## What the limit states

A detector that continuously reads the position of a beam adds noise in two ways. Its output fluctuates even when the beam is still (imprecision), and it exerts a fluctuating force that moves the beam (back-action). For uncorrelated imprecision and back-action, the sum of the two, expressed as a displacement spectrum, obeys

$$S_{\rm add}(\omega)\;\ge\;\hbar\,|\chi(\omega)| ,$$

where $\chi$ is the mechanical susceptibility. This is the standard quantum limit of continuous displacement detection. The derivation below starts from the commutation relations of a linear detector and ends with a beam read out by a superconducting single-electron transistor.

## Conventions and premises

**Spectra.** For a stationary, zero-mean quantity $A(t)$ the symmetrized correlator and its two-sided spectrum are

$$C_A(\tau)=\tfrac12\langle A(\tau)A(0)+A(0)A(\tau)\rangle,\qquad S_{AA}(\omega)=\int_{-\infty}^{\infty}C_A(\tau)\,e^{i\omega\tau}\,d\tau .$$

The variance is then $\int S_{AA}(\omega)\,d\omega/2\pi$ over positive and negative frequencies, and a displacement spectrum has the unit m²/Hz. A one-sided spectrum, defined for positive frequencies and giving the same variance, is twice as large.

**Premise 1: the beam.** One flexural mode is a linear oscillator with effective mass $m$, angular frequency $\omega_0$ and damping rate $\Gamma<2\omega_0$:

$$m\ddot x+m\Gamma\dot x+m\omega_0^2x=F_{\rm total}(t).$$

**Premise 2: the detector.** The detector is linear. Its output, divided by its gain, is the record

$$x_{\rm out}(t)=x(t)+z(t),$$

where $z$ is the imprecision noise. The detector also applies a force $F(t)$ to the beam. Both $z$ and $F$ are stationary with zero mean, and both are independent of the motion $x_0(t)$ that the beam would have without the detector.

**Premise 3: no other detector dynamics.** The commutators are $[z(t),z(t')]=0$, $[F(t),F(t')]=0$ and $[z(t),F(t')]=\kappa\,\delta(t-t')$ with a number $\kappa$ that step 2 determines. The vanishing commutator of $F$ means that the detector force has no linear response to $x$, so the detector changes neither $\omega_0$ nor $\Gamma$.

**Premise 4: no correlation.** The symmetrized cross-correlator of $z$ and $F$ vanishes at all time differences.

## Step 1: the susceptibility

With $x(\omega)=\int x(t)e^{i\omega t}dt$, a time derivative becomes a factor $-i\omega$. The equation of motion gives $x(\omega)=\chi(\omega)F_{\rm total}(\omega)$ with

$$\chi(\omega)=\frac{1}{m(\omega_0^2-\omega^2-i\Gamma\omega)} .$$

Its modulus and imaginary part are

$$|\chi(\omega)|=\frac{1}{m\sqrt{(\omega_0^2-\omega^2)^2+\Gamma^2\omega^2}},\qquad
\operatorname{Im}\chi(\omega)=\frac{\Gamma\omega}{m\left[(\omega_0^2-\omega^2)^2+\Gamma^2\omega^2\right]} .$$

In the time domain the same response is

$$\chi(t)=\frac{e^{-\Gamma t/2}\sin\omega_dt}{m\omega_d}\quad(t>0),\qquad \chi(t)=0\quad(t<0),\qquad \omega_d=\sqrt{\omega_0^2-\Gamma^2/4}.$$

The beam therefore moves as $x(t)=x_0(t)+\int\chi(t-s)F(s)\,ds$, and the record is

$$x_{\rm out}(t)=x_0(t)+z(t)+\int_{-\infty}^{\infty}\chi(t-s)F(s)\,ds .$$

## Step 2: the record must commute with itself

The record is a classical signal: its values at different times can be stored side by side. Hence $[x_{\rm out}(t),x_{\rm out}(t')]=0$. This condition fixes $\kappa$.

A force enters the Hamiltonian as $-xF$. Kubo's formula for linear response then reads $\chi(t)=(i/\hbar)\langle[x_0(t),x_0(0)]\rangle$ for $t>0$. For a linear oscillator the commutator is a number, so with $\tau=t-t'$

$$[x_0(t),x_0(t')]=-i\hbar\,[\chi(\tau)-\chi(-\tau)] .$$

The detector variables commute with $x_0$. Their contribution to the commutator of the record is

$$\int\chi(t'-s)[z(t),F(s)]\,ds+\int\chi(t-s)[F(s),z(t')]\,ds=\kappa\,[\chi(-\tau)-\chi(\tau)] .$$

Adding the two parts gives

$$[x_{\rm out}(t),x_{\rm out}(t')]=(-i\hbar-\kappa)\,[\chi(\tau)-\chi(-\tau)] .$$

Since $\chi(\tau)$ is not identically zero, the record commutes with itself when $\kappa=-i\hbar$ and for no other value. Thus

$$[z(t),F(t')]=-i\hbar\,\delta(t-t') .$$

A detector with this record cannot have both $z$ and $F$ free of noise.

## Step 3: from the commutator to the noise product

Pick a frequency $\omega>0$ and a window of length $T_w$ that holds a whole number of periods. Define the cosine components

$$Z=\sqrt{\frac{2}{T_w}}\int_0^{T_w}z(t)\cos\omega t\,dt,\qquad
P=\sqrt{\frac{2}{T_w}}\int_0^{T_w}F(t)\cos\omega t\,dt .$$

The delta function collapses the double integral in their commutator, and $\int_0^{T_w}\cos^2\omega t\,dt=T_w/2$:

$$[Z,P]=\frac{2}{T_w}(-i\hbar)\int_0^{T_w}\cos^2\omega t\,dt=-i\hbar .$$

Robertson's uncertainty relation, $\operatorname{Var}Z\,\operatorname{Var}P\ge|\langle[Z,P]\rangle|^2/4$, gives

$$\operatorname{Var}Z\,\operatorname{Var}P\ge\frac{\hbar^2}{4}.$$

The variances must now be related to spectra. Write $2\cos\omega t\cos\omega t'=\cos\omega(t-t')+\cos\omega(t+t')$ and integrate over $t+t'$ at fixed $\tau=t-t'$. The result is

$$\operatorname{Var}Z=\int_{-T_w}^{T_w}\left(1-\frac{|\tau|}{T_w}\right)C_z(\tau)\cos\omega\tau\,d\tau-\frac{1}{\omega T_w}\int_{-T_w}^{T_w}C_z(\tau)\sin\omega|\tau|\,d\tau .$$

Let $C_z$ be integrable, with a possible delta function at $\tau=0$. As $T_w\to\infty$ the second term vanishes and the first tends to $S_{zz}(\omega)$, because $C_z$ is even. The same argument applies to $P$ and $F$. With the name $S_{\rm imp}=S_{zz}$,

$$S_{\rm imp}(\omega)\,S_{FF}(\omega)\ge\frac{\hbar^2}{4}.$$

Both spectra are even in $\omega$, so the bound also holds at negative frequencies.

## Step 4: minimizing the added noise

In the symmetrized correlator of the record, the cross terms between $x_0$ and the detector vanish by independence, and those between $z$ and $F$ vanish by premise 4. Filtering $F$ with $\chi$ multiplies its spectrum by $|\chi|^2$. Hence

$$S_{\rm out}(\omega)=S_{00}(\omega)+S_{\rm add}(\omega),\qquad
S_{\rm add}=S_{\rm imp}+|\chi|^2S_{FF},$$

where $S_{00}$ is the spectrum of $x_0$. Completing the square gives

$$S_{\rm add}=\left(\sqrt{S_{\rm imp}}-|\chi|\sqrt{S_{FF}}\right)^2+2|\chi|\sqrt{S_{\rm imp}S_{FF}} .$$

The square is non-negative, and step 3 bounds the last term from below by $\hbar|\chi|$. Therefore

$$\boxed{S_{\rm add}(\omega)\ge\hbar\,|\chi(\omega)|}$$

Equality requires two conditions together:

1. **Balance:** $S_{\rm imp}=|\chi|^2S_{FF}$, which makes the square vanish.
2. **Quantum-limited detector:** $S_{\rm imp}S_{FF}=\hbar^2/4$.

Solving both yields

$$S_{FF}=\frac{\hbar}{2|\chi|},\qquad S_{\rm imp}=\frac{\hbar|\chi|}{2},$$

so each mechanism contributes half of the minimum.

For a detector with a larger noise product, define

$$\eta=\frac{2}{\hbar}\sqrt{S_{\rm imp}S_{FF}}\ge1 .$$

If its coupling can be varied at fixed $\eta$, balance gives the minimum $\eta\hbar|\chi|$. Balance by itself thus does not reach the quantum limit when $\eta>1$.

## Step 5: comparison with zero-point motion

Let the bath that damps the beam be in equilibrium at temperature $T$. The fluctuation–dissipation theorem of Callen and Welton gives

$$S_{00}(\omega)=\hbar\coth\!\left(\frac{\hbar\omega}{2k_BT}\right)\operatorname{Im}\chi(\omega).$$

As $T\to0$ the hyperbolic cotangent tends to the sign of $\omega$, which leaves the zero-point spectrum

$$S_{\rm zp}(\omega)=\hbar\,|\operatorname{Im}\chi(\omega)| .$$

Its area confirms the normalization. With the substitution $y=\omega^2$,

$$\int_{-\infty}^{\infty}S_{\rm zp}\frac{d\omega}{2\pi}=\frac{\hbar}{2\pi m\omega_d}\left[\frac{\pi}{2}+\arctan\frac{\omega_0^2-\Gamma^2/2}{\Gamma\omega_d}\right]\;\longrightarrow\;\frac{\hbar}{2m\omega_0}\quad(\Gamma\to0),$$

which is the ground-state variance $x_{\rm zp}^2$ of an undamped oscillator.

The ratio of the quantum limit to the zero-point spectrum at $\omega>0$ is

$$\frac{\hbar|\chi|}{S_{\rm zp}}=\sqrt{1+\left(\frac{\omega_0^2-\omega^2}{\Gamma\omega}\right)^2}\ge1 .$$

Equality holds at $\omega=\omega_0$, where the susceptibility is purely imaginary:

$$S_{\rm add,min}(\omega_0)=S_{\rm zp}(\omega_0)=\frac{\hbar}{m\Gamma\omega_0}=\frac{2x_{\rm zp}^2}{\Gamma}.$$

On resonance, the least added noise equals the zero-point spectral density at that frequency. The ratio rises to $\sqrt2$ at $\omega_\pm=\sqrt{\omega_0^2+\Gamma^2/4}\pm\Gamma/2$, two frequencies separated by $\Gamma$.

The result can also be counted in quanta. With the Bose occupation $n=1/(e^{\hbar\omega_0/k_BT}-1)$, the hyperbolic cotangent at $\omega_0$ equals $2n+1$. An ideal, balanced detector therefore gives

$$S_{\rm out}(\omega_0)=2\hbar|\chi(\omega_0)|\left(n+\tfrac12+\tfrac12\right).$$

One half comes from the zero-point motion and the other from the detector.

## Applying the limit to a single-electron transistor

A conducting beam at bias $V_b$ lies beside the island of a superconducting single-electron transistor. Let $x$ point toward the island, measured from the rest position under bias. In the model, the beam–island capacitance has a constant slope $C'>0$ over the motion.

**Imprecision.** The transistor reads the induced charge. A displacement changes this charge by $C'V_bx$, and the detector adds an input-referred charge noise $q_n$. Dividing by $C'V_b$ gives $z=q_n/(C'V_b)$, so

$$S_{\rm imp}=\frac{S_q}{(C'V_b)^2}.$$

**Back-action.** The island potential fluctuates by $v$. The electrostatic force is $\tfrac12C'(V_b-v)^2$, whose part linear in $v$ is $F=-C'V_bv$. Hence

$$S_{FF}=(C'V_b)^2S_v .$$

The bias cancels from the product $S_{\rm imp}S_{FF}=S_qS_v$. If $S_q$ and $S_v$ do not depend on $V_b$, a bias change exchanges imprecision for back-action at fixed $\eta=2\sqrt{S_qS_v}/\hbar$. The balance condition on resonance gives the best bias:

$$V_{\rm opt}=\frac{1}{C'}\left(\frac{1}{|\chi(\omega_0)|}\sqrt{\frac{S_q}{S_v}}\right)^{1/2}.$$

## Numerical illustration

All parameters in this illustration are assumed values of a model device. The premises above, including uncorrelated noise, apply to it.

- Beam: effective mass 10⁻¹⁵ kg, frequency $\omega_0/2\pi$ = 20 MHz, quality factor $\omega_0/\Gamma$ = 50000, bath temperature 0.03 K.
- Coupling: capacitance slope $C'$ = 3 × 10⁻¹⁰ F/m.
- Transistor, two-sided densities: $S_q$ = 10⁻¹⁰ $e^2$/Hz and $S_v$ = 10⁻²⁰ V²/Hz.

**Quantum limit.** The on-resonance susceptibility is $1/(m\Gamma\omega_0)$ = 3170 m/N. The minimum added noise is $\hbar|\chi(\omega_0)|$ = 3.34 × 10⁻³¹ m²/Hz. Its square root is 5.78 × 10⁻¹⁶ m/√Hz in the two-sided convention and 8.17 × 10⁻¹⁶ m/√Hz in the one-sided convention. The corresponding zero-point amplitude is $x_{\rm zp}$ = 2.05 × 10⁻¹⁴ m.

**This transistor.** The noise product gives $\eta$ = 3.04, which satisfies the quantum bound. The best bias is $V_{\rm opt}$ = 7.50 V. The next table lists the on-resonance contributions in units of $\hbar|\chi(\omega_0)|$.

| Bias (V) | Imprecision | Back-action | Added noise |
|---:|---:|---:|---:|
| 3.75 | 6.08 | 0.380 | 6.46 |
| 7.50 | 1.52 | 1.52 | 3.04 |
| 15.0 | 0.380 | 6.08 | 6.46 |

Halving the bias multiplies imprecision by 4 and divides back-action by 4; doubling it does the reverse. Both changes raise the sum by the same factor, 17/8.

The bias $V_b$ is varied in the figure, which shows the on-resonance imprecision, back-action and their sum in units of $\hbar|\chi(\omega_0)|$, with the beam, the capacitance slope and the transistor densities $S_q$ and $S_v$ held at the values listed above. Imprecision and back-action cross at $V_{\rm opt}$ = 7.50 V, where the added noise has its minimum. Even there it stays above the quantum limit, by the factor $\eta$ = 3.04.

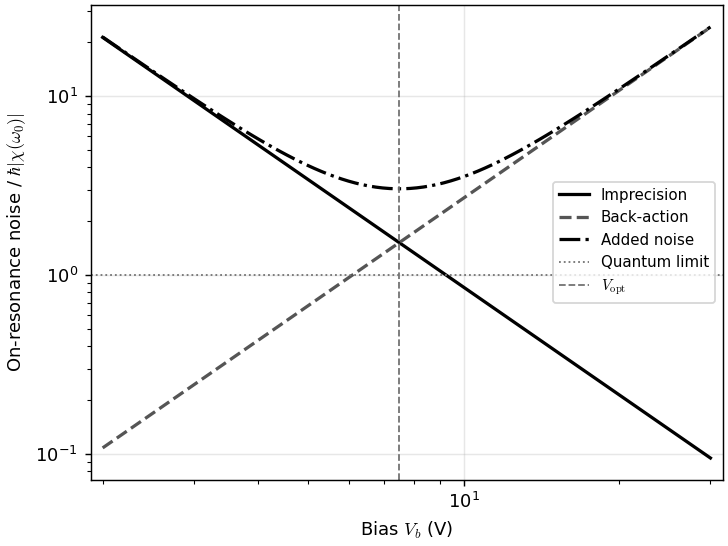

**Complete record.** At the bath temperature, the beam's own noise on resonance is 62.5 in the units of the table. At the best bias the record therefore contains 65.6 units, of which the detector contributes 4.64 percent. The added displacement noise of this model device is 1.01 × 10⁻³⁰ m²/Hz, or 3.04 times the standard quantum limit.